Kramers positivity of fermion determinants

1. Premises and claim

The one-particle space is ℂ^D with D finite. The scalar product ⟨u,v⟩ is antilinear in u. A star denotes complex conjugation, a dagger the adjoint. The fermion operators d_p (p = 1, …, D) anticommute among themselves and obey d_p d†_q + d†_q d_p = δ_pq. To any complex D×D matrix h, Hermitian or not, belongs the one-body operator

  ĥ = Σ_pq d†_p h_pq d_q.

An auxiliary-field configuration s fixes an ordered list of matrices h_1, …, h_r. Its fermion weight is

  W(s) = Tr[exp(−ĥ_1) ⋯ exp(−ĥ_r)],   (1)

with the trace taken over the whole Fock space (grand-canonical ensemble). Suppose that a map T of the one-particle space has three properties.

(P1) T is antiunitary: T(u + zv) = Tu + z*Tv for complex z, and ⟨Tu,Tv⟩ = ⟨v,u⟩.

(P2) T² = −1.

(P3) T h_l = h_l T for every l and every configuration s, with one and the same T.

Claim: W(s) is real and W(s) ≥ 0 for every s.

2. From the trace to a determinant

The anticommutation rules give [ĥ, d†_q] = Σ_p d†_p h_pq. Put f_q(x) = exp(−xĥ) d†_q exp(xĥ). Then df_q/dx = −Σ_p f_p h_pq with f_q(0) = d†_q. Solving this linear equation and setting x = 1,

  exp(−ĥ) d†_q exp(ĥ) = Σ_p d†_p [exp(−h)]_pq.

Call the operator product in (1) Ô. Apply the last relation once for each factor:

  Ô d†_q Ô⁻¹ = Σ_p d†_p B_pq,   B = exp(−h_1) ⋯ exp(−h_r).   (2)

Every ĥ annihilates the vacuum, so Ô|0⟩ = |0⟩. Label the occupation basis by the set S of occupied orbitals; |S⟩ is the product of the d†_q with q in S, in ascending order, acting on |0⟩. By (2), Ô replaces each d†_q in this product by Σ_p d†_p B_pq. The component along |S⟩ collects all permutations of S, each with its sign. Hence ⟨S|Ô|S⟩ = det B_S, where B_S keeps the rows and columns in S. The empty set contributes 1.

Each column of 1 + B is a unit vector plus a column of B, and a determinant is linear in each column. Choosing the column of B for the indices in S and the unit vector for the rest gives det B_S. Summing over S therefore gives both the trace and the determinant:

  W(s) = Σ_S det B_S = det M,   M = 1 + B.   (3)

3. Proof of positivity

Step 1: T commutes with M. By (P2) T is invertible. By (P3) it commutes with every power of h_l. The exponential series has real coefficients, which pass through T unchanged, so T commutes with exp(−h_l). It then commutes with the product B, and

  TM = MT.   (4)

Step 2: every vector is orthogonal to its image. Apply (P1) to the two vectors Tv and v: ⟨T²v,Tv⟩ = ⟨v,Tv⟩. By (P2) the left side equals −⟨v,Tv⟩. Thus

  ⟨v,Tv⟩ = 0.   (5)

Also ⟨Tv,Tv⟩ = ⟨v,v⟩. For v ≠ 0 the vectors v and Tv are therefore linearly independent. They form a Kramers pair.

Step 3: a subspace V that T maps into itself has even dimension. If V is not the zero space, pick v ≠ 0 in V and let V₁ be the span of v and Tv. By (5) V₁ has dimension 2. Since T(Tv) = −v, T maps V₁ onto itself. Let w in V be orthogonal to V₁. For each u in V₁, ⟨Tu,Tw⟩ = ⟨w,u⟩ = 0, and Tu runs through all of V₁. So Tw is orthogonal to V₁ too. The orthogonal complement of V₁ in V is thus mapped into itself and has dimension dim V − 2. Repeat until the zero space is reached.

Step 4: pairing of eigenvalues. The premises do not make M Hermitian or diagonalisable, so work with the generalised eigenspaces

  G(λ) = kernel of (M − λ)^D.

The dimension g(λ) of G(λ) is the algebraic multiplicity of λ, its multiplicity as a root of the characteristic polynomial. From (4) and antilinearity,

  T (M − λ)^D = (M − λ*)^D T.

Hence T maps G(λ) into G(λ*), and likewise G(λ*) into G(λ). An invertible antilinear map preserves linear independence, so

  g(λ*) = g(λ).   (6)

Non-real eigenvalues come in conjugate pairs of equal multiplicity. For real λ, T maps G(λ) into itself, and Step 3 gives

  g(λ) even for real λ.   (7)

Step 5: the product. The determinant is the product of the eigenvalues, counted with algebraic multiplicity. Group the factors by (6):

  det M = ∏(Im λ > 0) |λ|^(2g(λ)) × ∏(λ real) λ^g(λ).

The first product is positive. By (7) each factor of the second is an even power of a real number. With (3),

  W(s) = det[1 + exp(−h_1) ⋯ exp(−h_r)] ≥ 0.   (8)

This is the Kramers positivity theorem. The weight vanishes precisely when B has the eigenvalue −1.

4. Two consequences of the proof

Filling. A real chemical potential that couples to the total number of d particles adds a real multiple of the unit matrix to the h_l. Such a term commutes with T. So (8) holds at every mean filling reached in this way. The same is true of any other added one-body term that commutes with T.

The sign in (P2). Equation (6) did not use the sign of T², but (7) did. Take D = 2 and let T be plain complex conjugation, for which T² = +1 and (P3) says that the h_l are real. Let J be the matrix with rows (0, 1) and (−1, 0), so that J² = −1. Choose h_1 = πJ and h_2 = diag(−ln 2, ln 2). Then exp(−h_1) = −1 and exp(−h_2) = diag(2, 1/2), and

  det M = (1 − 2)(1 − 1/2) = −1/2.

With T² = +1 the weight is real but can be negative.

5. Honeycomb Hubbard model and particle-hole map

Take the honeycomb Hubbard model of graphene on a finite periodic lattice of N sites. Each bond ⟨jk⟩ joins sublattice A to sublattice B. With spin α = ↑, ↓ and n_jα = c†_jα c_jα,

  H = −t Σ_⟨jk⟩ Σ_α (c†_jα c_kα + c†_kα c_jα) + U Σ_j (n_j↑ − ½)(n_j↓ − ½)
    − μ Σ_j (n_j↑ + n_j↓ − 1) − b Σ_j (n_j↑ − n_j↓).   (9)

The hopping t, the chemical potential μ and the Zeeman energy b are real, and U > 0. Put η_j = +1 on A and −1 on B, and define

  d_j↑ = c_j↑,   d_j↓ = η_j c†_j↓,   m_jα = d†_jα d_jα.

The d operators obey the fermion rules of section 1, with D = 2N. On a bond η_j η_k = −1, so c†_j↓ c_k↓ = −d_j↓ d†_k↓ = d†_k↓ d_j↓. The hopping term keeps its form. Further, n_j↑ = m_j↑ and n_j↓ = 1 − m_j↓, which reverses the sign of the interaction. Thus H = H₀ + H_U + bN with

  H₀ = Σ d† (K⊗1 − b 1⊗1 − μ 1⊗σ_z) d,
  H_U = −U Σ_j (m_j↑ − ½)(m_j↓ − ½).   (10)

In each tensor product the first factor acts on sites and the second on spin; the sum in H₀ runs over both indices. The σ_x, σ_y, σ_z are the Pauli matrices. K is real and symmetric, with K_jk = −t on bonds and 0 elsewhere.

In the d variables the interaction is attractive, b is a chemical potential and μ is a Zeeman energy. At μ = 0, (10) is unchanged by the exchange d_j↑ ↔ d_j↓ on all sites. The thermal averages of m_j↑ and m_j↓ are then equal. Since n_j↑ + n_j↓ = 1 + m_j↑ − m_j↓, the original model is half filled at μ = 0, for any b.

6. Auxiliary fields

Let β be the inverse temperature and Δτ = β/L, with L time slices. The Fock space is finite-dimensional, so the Lie product formula gives Tr exp(−βH) as the limit L → ∞ of

  Z_L = exp(−βbN) Tr[(exp(−ΔτH₀) exp(−ΔτH_U))^L].   (11)

On one site choose any real unit vector e and define Q = Σ_αα′ d†_α (e·σ)_αα′ d_α′. The matrix e·σ has eigenvalues ±1 and trace zero. So Q has eigenvalues ±1 on the singly occupied states, and Q = 0 on the empty and the doubly occupied state. Comparing the two sides on these states,

  (m_↑ − ½)(m_↓ − ½) = ¼ − Q²/2.

The interaction factor of the site is therefore exp(ΔτU/4) exp(−ΔτUQ²/2). Fix γ by

  cos γ = exp(−ΔτU/2).   (12)

For U > 0 this has a real solution with 0 < γ < π/2. The functions exp(−ΔτUQ²/2) and cos(γQ) agree at Q = 0 and at Q = ±1, hence as operators:

  exp[ΔτU(m_↑ − ½)(m_↓ − ½)] = ½ exp(ΔτU/4) Σ_(s = ±1) exp(iγsQ).   (13)

Insert (13) on every site j in every slice l, with a field s_jl = ±1 and a freely chosen fixed axis e_jl. The Q of different sites commute, so the exponentials of one slice merge into one. Each slice contributes two one-body matrices, and r = 2L:

  h_(2l−1) = Δτ (K⊗1 − b 1⊗1 − μ 1⊗σ_z),
  h_(2l) = −iγ Σ_j s_jl Π_j ⊗ (e_jl·σ).   (14)

Here Π_j is the projector on site j. Because (e·σ)² = 1, the matrix exp(−h_(2l)) has on site j the spin block cos γ + i s_jl sin γ (e_jl·σ). Collecting the NL prefactors of (13) and using (3),

  Z_L = Σ_s w(s),   w(s) = 2^(−NL) exp[βN(U/4 − b)] det M(s).   (15)

The prefactor is positive, so w(s) has the phase of det M(s).

7. The symmetry at half filling

Define Tv = (1⊗J) v*, with J = iσ_y the matrix of section 4. J is real and orthogonal, which gives (P1). T² = 1⊗J² = −1 gives (P2).

For any matrix A, TAT⁻¹ = (1⊗J) A* (1⊗J)⁻¹. The matrices σ_x and σ_z are real and anticommute with J; σ_y is imaginary and commutes with J. So T reverses the sign of all three Pauli matrices. It also reverses the sign of i. Consequently:

• K⊗1 and b 1⊗1 commute with T, being real and proportional to the unit matrix in spin.

• iγ Π_j ⊗ (e·σ) commutes with T, because the two signs cancel.

• μ 1⊗σ_z anticommutes with T.

At μ = 0 all matrices (14) satisfy (P3), and (8) gives w(s) ≥ 0. This holds for every configuration and choice of axes, for every L, β and U > 0, and for every real b. The filling left free by the symmetry is that of the d particles. Since m_j↑ + m_j↓ − 1 = n_j↑ − n_j↓, it is the spin polarisation of the original half-filled model.

The operator exp(−ΔτH₀) exp(−ΔτH_U) is similar to the positive definite operator exp(−ΔτH₀/2) exp(−ΔτH_U) exp(−ΔτH₀/2), so Z_L > 0. At μ = 0, w(s)/Z_L is therefore a probability distribution. The average sign Σ_s w(s)/Σ_s |w(s)| equals 1: there is no sign problem.

For μ ≠ 0 this T fails (P3), and the weight can be complex. A single site with K = 0, b = 0, L = 1 and e along z shows it:

  det M = [1 + exp(βμ + iγs)] [1 + exp(−βμ − iγs)]
     = 2 + 2 cosh(βμ) cos γ + 2is sinh(βμ) sin γ.

The imaginary part is nonzero for μ ≠ 0.

8. Numerical illustration

Take 2×2 honeycomb cells with periodic boundaries, so N = 8 and M is 16×16. Cells carry coordinates X, Y = 0, 1. The A site of a cell has the label j = 2X + Y and the B site the label 4 + 2X + Y. The A site of cell (X, Y) is bonded to the B sites of cells (X, Y), (X − 1, Y) and (X, Y − 1), modulo 2.

Assume the model parameter U/t = 4, with t > 0. Set βt = 1.5 and L = 6. Then Δτ t = 0.250, and (12) gives γ = 0.9191. Use one axis for all sites of a slice, and the following configuration, with j = 0, …, 7 from left to right:

  l = 1, axis x:  + + − + − + + −
  l = 2, axis y:  − + + + + − − +
  l = 3, axis z:  + − + + + + − +
  l = 4, axis x:  + + + − − − + −
  l = 5, axis y:  − − + − + + + +
  l = 6, axis z:  + + − + + − + +

The x and y slices mix ↑ with ↓, and the matrices h_(2l) are anti-Hermitian. Multiplying the exponentials of (14) in the order (2) gives

  μ = 0, b = 0:  det M = 480.1
  μ = 0, b = 0.5 t:  det M = 6.299 × 10⁵
  μ = 0.5 t, b = 0:  Re det M = 365.4, Im det M = −263.1

In the two half-filled cases the determinant is positive, and its computed imaginary part is below 10⁻⁹ of its real part. In the third case (P3) is violated and the determinant is not real.

The phase factor of the weight equals 1 at μ = 0, as (8) requires, and turns complex as μ moves away from half filling. The curves are the real and imaginary parts of det M/|det M| against μ/t for the configuration above, at b = 0, U/t = 4, βt = 1.5 and L = 6. The real part is even in μ and the imaginary part odd, because T reverses only the μ term in (14), so that changing the sign of μ conjugates det M.

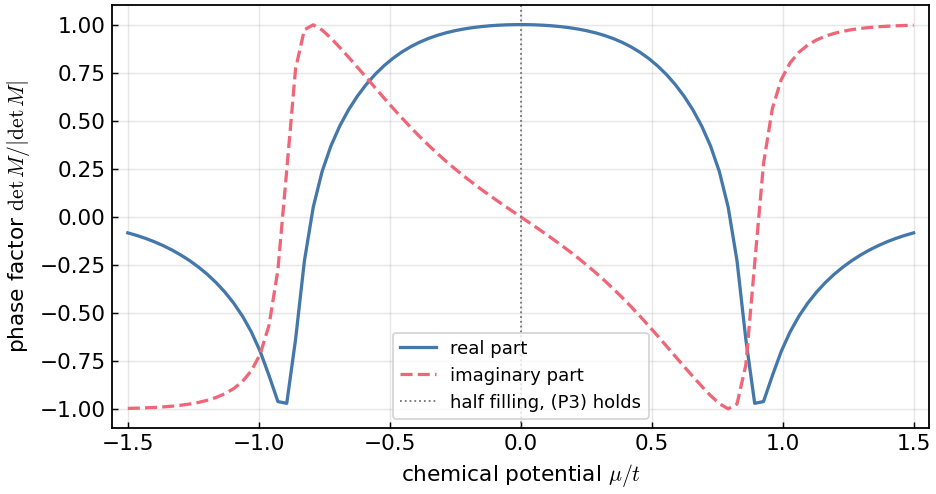

The Kramers pairs give a second route to the first value. Taking the adjoint of TMT⁻¹ = M shows that T commutes with M†, hence with the Hermitian matrix M†M. By the argument leading to (7), the 16 eigenvalues of M†M form 8 degenerate pairs. At μ = b = 0 the pairs lie at

  0.05270, 0.1328, 0.3739, 1.393, 3.176, 7.533, 19.20, 286.8.

Since det(M†M) = |det M|², the product of these eight numbers is |det M|. It equals 480.1, which is det M itself, as (8) requires.